\section*{Near-critical liquid--vapour interface: which correlation length goes into the tanh profile?}

The density profile and tension of a near-critical interface both contain a correlation length $\xi$. In mean-field theory this length must be evaluated on the coexistence curve. Taking it above the critical temperature $T_c$, at the same distance from $T_c$, costs a factor $\sqrt2$. This page shows the slip, how it betrays itself, and the repair.

\subsection*{Setting and conventions}

The setting is carbon dioxide at $T=0.98\,T_c$, represented by a van der Waals model fluid. Its parameters are assumed: critical temperature $T_c=300$ K, critical number density $\rho_c=6$ nm$^{-3}$, and gradient coefficient $m=0.4$ meV\,nm$^5$. All numbers below therefore belong to the model, not to carbon dioxide itself.

Write $t=1-T/T_c$, so that $t>0$ below $T_c$; here $t=0.020$. The interface is flat, with its normal along $z$, liquid at $z\to-\infty$ and vapour at $z\to+\infty$. Density is measured from its critical value, $\phi=\rho-\rho_c$, and $\Delta\rho$ is the liquid density minus the vapour density. A prime on $f$ or $\omega$ means a derivative with respect to density; a prime on $\phi$ means a derivative with respect to $z$. The coefficient $m$ is a positive constant, independent of density and temperature.

The bulk free energy per volume of the van der Waals fluid is
\begin{equation}
f(\rho)=k_BT\rho\left[\ln\frac{\rho\Lambda^3}{1-b\rho}-1\right]-a\rho^2,
\qquad b=\frac{1}{3\rho_c},\quad a=\frac{9k_BT_c}{8\rho_c},
\label{eq:vdw}
\end{equation}
where $\Lambda$ is the thermal wavelength. Differentiating at $\rho_c$ gives
\begin{equation}
f''(\rho_c)=\frac{9k_B(T-T_c)}{4\rho_c},\qquad
f'''(\rho_c)=0,\qquad
f''''(\rho_c)=\frac{27k_BT}{8\rho_c^3}.
\label{eq:derivs}
\end{equation}
Keep terms through $\phi^4$ and set $T=T_c$ in the quartic coefficient:
\begin{equation}
f=f(\rho_c)+f'(\rho_c)\,\phi-\frac{At}{2}\phi^2+\frac{B}{4}\phi^4,
\qquad A=\frac{9k_BT_c}{4\rho_c},\quad B=\frac{9k_BT_c}{16\rho_c^3}.
\label{eq:quartic}
\end{equation}
For $\phi$ of order $t^{1/2}$ the last two terms are of order $t^2$. The dropped $\phi^5$ term is of order $t^{5/2}$, and the dropped temperature dependence of $B$ contributes at order $t^3$. The truncation thus gives the leading order in $t$. The numbers below are those of the truncated free energy.

Two phases coexist where one straight line touches $f$ twice. Subtracting this common tangent leaves
\begin{equation}
\omega(\phi)=\frac{B}{4}\left(\phi^2-\phi_0^2\right)^2,
\qquad \phi_0^2=\frac{At}{B}=4\rho_c^2t .
\label{eq:omega}
\end{equation}
Hence $\Delta\rho=2\phi_0=4\rho_c t^{1/2}$, which is $3.39$ nm$^{-3}$ here.

The interfacial tension is the minimum, over profiles joining the two phases, of the excess grand potential per area:
\begin{equation}
\Omega[\phi]=\int_{-\infty}^{\infty}\left[\omega(\phi)+\frac m2\phi'^2\right]dz .
\label{eq:functional}
\end{equation}
The minimising profile obeys $m\phi''=\omega'(\phi)$. Multiply by $\phi'$ and integrate once. The integration constant vanishes because $\omega$ and $\phi'$ both vanish in the bulk phases, so
\begin{equation}
\frac m2\phi'^2=\omega(\phi),\qquad
\gamma=m\int_{-\infty}^{\infty}\phi'^2\,dz .
\label{eq:first}
\end{equation}

\subsection*{WRONG attempt: do not use its results}

\textbf{The attempt in this section contains a false step. Its correlation length, profile and tension are wrong.}

\begin{quote}
The correlation length of a uniform fluid follows from $\xi^2=m/f''$. At the critical density, a distance $t$ above the critical point, $T=T_c(1+t)$ and $f''(\rho_c)=At$. The length depends on the distance from $T_c$ and not on the side, so below $T_c$ I use
\begin{equation}
\xi_+^2=\frac{m}{At}\qquad\textbf{(wrong length for the interface)} .
\label{eq:slip}
\end{equation}
The profile of a quartic double well is a hyperbolic tangent whose argument is $z$ over twice the correlation length:
\begin{equation}
\phi_+(z)=-\frac{\Delta\rho}{2}\tanh\frac{z}{2\xi_+}\qquad\textbf{(wrong)} .
\label{eq:wrongprofile}
\end{equation}
Inserting this in the second part of (\ref{eq:first}) gives
\begin{equation}
\gamma_+=\frac{m(\Delta\rho)^2}{6\xi_+}\qquad\textbf{(wrong)} .
\label{eq:wronggamma}
\end{equation}
For the model fluid, $\xi_+=1.44$ nm and $\gamma_+=0.535$ meV\,nm$^{-2}$. Since $\Delta\rho\propto t^{1/2}$ and $\xi_+\propto t^{-1/2}$, the tension scales as $t^{3/2}$.
\end{quote}

\subsection*{The symptom}

The exponent does not expose the slip: a constant factor in $\xi$ leaves the power of $t$ unchanged. The energy balance does expose it, and you can check it without knowing the right answer.

Put the attempt's own profile (\ref{eq:wrongprofile}) into the two parts of (\ref{eq:functional}). With
\begin{equation}
\int_{-\infty}^{\infty}\mathrm{sech}^4\frac{z}{2\xi_+}\,dz=\frac{8\xi_+}{3}
\label{eq:sech}
\end{equation}
and $B\phi_0^2=At=m/\xi_+^2$, the parts are
\begin{equation}
\int\frac m2\phi_+'^2\,dz=\frac{m\phi_0^2}{3\xi_+},
\qquad
\int\omega(\phi_+)\,dz=\frac{2m\phi_0^2}{3\xi_+} .
\label{eq:parts}
\end{equation}
The first part of (\ref{eq:first}) requires these to be equal. They differ by a factor 2, so $\phi_+$ is not the minimising profile.

The same fault appears in the tension. The sum of the two parts is $m\phi_0^2/\xi_+$, whereas (\ref{eq:wronggamma}) claims $2m\phi_0^2/(3\xi_+)$. In the model fluid the profile costs $0.802$ meV\,nm$^{-2}$, but the attempt reports $0.535$ meV\,nm$^{-2}$ for it. One profile cannot have two energies.

\subsection*{The faulty line}

The fault is (\ref{eq:slip}), together with the sentence that the length does not depend on the side of $T_c$. The relation $\xi^2=m/f''$ is sound; the curvature was taken in the wrong state.

To see which state matters, look at the vapour tail. Put $\phi=-\phi_0+\delta$ with small $\delta$ into $m\phi''=\omega'(\phi)$. To first order,
\begin{equation}
m\,\delta''=f''(\rho_{\mathrm{coex}})\,\delta,
\qquad \delta\propto e^{-z/\xi},
\qquad \xi^2=\frac{m}{f''(\rho_{\mathrm{coex}})} .
\label{eq:tail}
\end{equation}
Here $\omega''=f''$, because the subtracted tangent is linear in density. The tail relaxes towards a coexisting phase, so the curvature of that phase sets its length. From (\ref{eq:quartic}),
\begin{equation}
f''(\rho_{\mathrm{coex}})=-At+3B\phi_0^2=2At .
\label{eq:curv}
\end{equation}
This is twice the curvature $At$ at critical density and temperature $T_c(1+t)$. The quartic term supplies the difference: it contributes nothing to the curvature at $\phi=0$, but $3At$ at $\phi=\pm\phi_0$. By symmetry, liquid and vapour have the same $\xi$ in this model.

\subsection*{The mended derivation}

Start from the curvature on the coexistence curve:
\begin{equation}
\xi^2=\frac{m}{f''(\rho_{\mathrm{coex}})}=\frac{m}{2At}=\frac{m}{2B\phi_0^2},
\qquad \xi=\frac{\xi_+}{\sqrt2} .
\label{eq:xi}
\end{equation}

\paragraph{Profile.} The density falls from liquid to vapour, so take the negative root in (\ref{eq:first}):
\begin{equation}
\phi'=-\sqrt{\frac{B}{2m}}\left(\phi_0^2-\phi^2\right)
=-\frac{\phi_0^2-\phi^2}{2\xi\phi_0} .
\label{eq:ode}
\end{equation}
Separate the variables and place the origin where $\phi=0$. Integration gives $\mathrm{artanh}(\phi/\phi_0)=-z/(2\xi)$, hence
\begin{equation}
\rho(z)=\rho_c-\frac{\Delta\rho}{2}\tanh\frac{z}{2\xi} .
\label{eq:profile}
\end{equation}
For large positive $z$ this approaches the vapour density as $\Delta\rho\,e^{-z/\xi}$, in agreement with (\ref{eq:tail}).

\paragraph{Tension.} Insert the profile in the second part of (\ref{eq:first}), using (\ref{eq:sech}) with $\xi$ in place of $\xi_+$:
\begin{equation}
\gamma=\frac{m\phi_0^2}{4\xi^2}\cdot\frac{8\xi}{3}
=\frac{2m\phi_0^2}{3\xi}=\frac{m(\Delta\rho)^2}{6\xi} .
\label{eq:gamma}
\end{equation}

\paragraph{A check that needs no profile.} Completing the square shows that $\omega+\frac m2\phi'^2\ge\sqrt{2m\omega}\,|\phi'|$. Every profile joining the two phases therefore satisfies
\begin{equation}
\Omega[\phi]\ \ge\ \int_{-\phi_0}^{\phi_0}\sqrt{2m\omega}\,d\phi
=\sqrt{\frac{mB}{2}}\;\frac{4\phi_0^3}{3}
=\frac{m(\Delta\rho)^2}{6\xi} .
\label{eq:bound}
\end{equation}
The profile (\ref{eq:profile}) attains this bound, so it is a minimiser. The attempt's $\gamma_+$ lies below the bound, a value that no profile can reach.

The plot below shows the two parts of (\ref{eq:functional}) and their sum for trial profiles $\phi=-\phi_0\tanh(z/2\ell)$ of varying length $\ell$, in the model fluid at $T=0.98\,T_c$ with $m=0.4$ meV\,nm$^5$. The parts cross at $\ell=\xi$, where the sum has its minimum of $0.756$ meV\,nm$^{-2}$. At $\ell=\xi_+$ the $\omega$ part is twice the gradient part, and the sum is higher, at $0.802$ meV\,nm$^{-2}$.

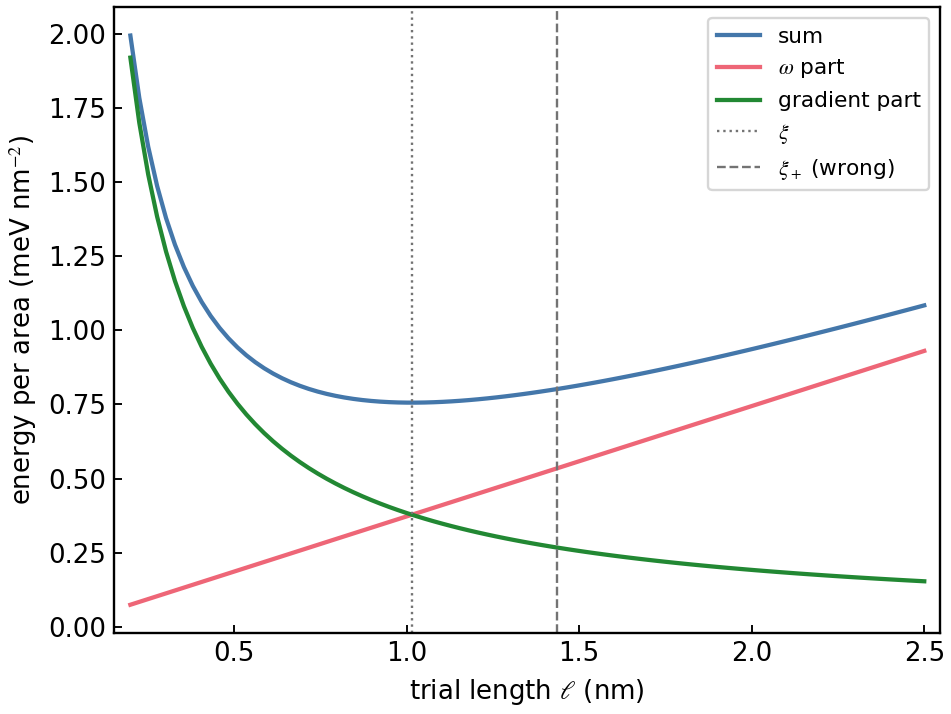

\paragraph{Exponent.} Substituting $\Delta\rho=4\rho_ct^{1/2}$ and $\xi=(m/2At)^{1/2}$ gives
\begin{equation}
\gamma=4\sqrt2\,\left(m\,k_BT_c\,\rho_c^3\right)^{1/2}
\left(1-\frac{T}{T_c}\right)^{3/2} .
\label{eq:exponent}
\end{equation}
One power of $t$ comes from $(\Delta\rho)^2$ and half a power from $1/\xi$. The premises are the van der Waals free energy at leading order in $t$, a constant $m$, and a flat mean-field interface.

\subsection*{Size of the error at $0.98\,T_c$}

For the model fluid with the assumed parameters:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Wrong & Mended \\
\hline
Curvature $f''$ (meV\,nm$^3$) & $0.194$ & $0.388$ \\
Correlation length (nm) & $1.44$ & $1.02$ \\
Tension (meV\,nm$^{-2}$) & $0.535$ & $0.756$ \\
\hline
\end{tabular}
\end{center}

The slip makes the interface too wide by $41.4$\,\% and the tension too small by $29.3$\,\%. In this model both percentages are independent of $t$ and of the assumed parameters, because they follow from the ratio $\xi_+/\xi=\sqrt2$ alone. Moving closer to the critical point does not reduce them.

The error grows if you work backwards. At fixed $\Delta\rho$ and $At$, the wrong formula reads $\gamma_+=\frac16(\Delta\rho)^2(mAt)^{1/2}$. Fitting it to a given tension returns $2m$ instead of $m$: here $0.800$ meV\,nm$^5$ instead of $0.4$ meV\,nm$^5$.

If your input is a correlation length at critical density and temperature $T_c(1+t)$, divide it by $\sqrt2$ before using (\ref{eq:profile}) or (\ref{eq:gamma}) at $T_c(1-t)$. Then compare the two parts of (\ref{eq:functional}): with the right length they are equal, and each is $\gamma/2$.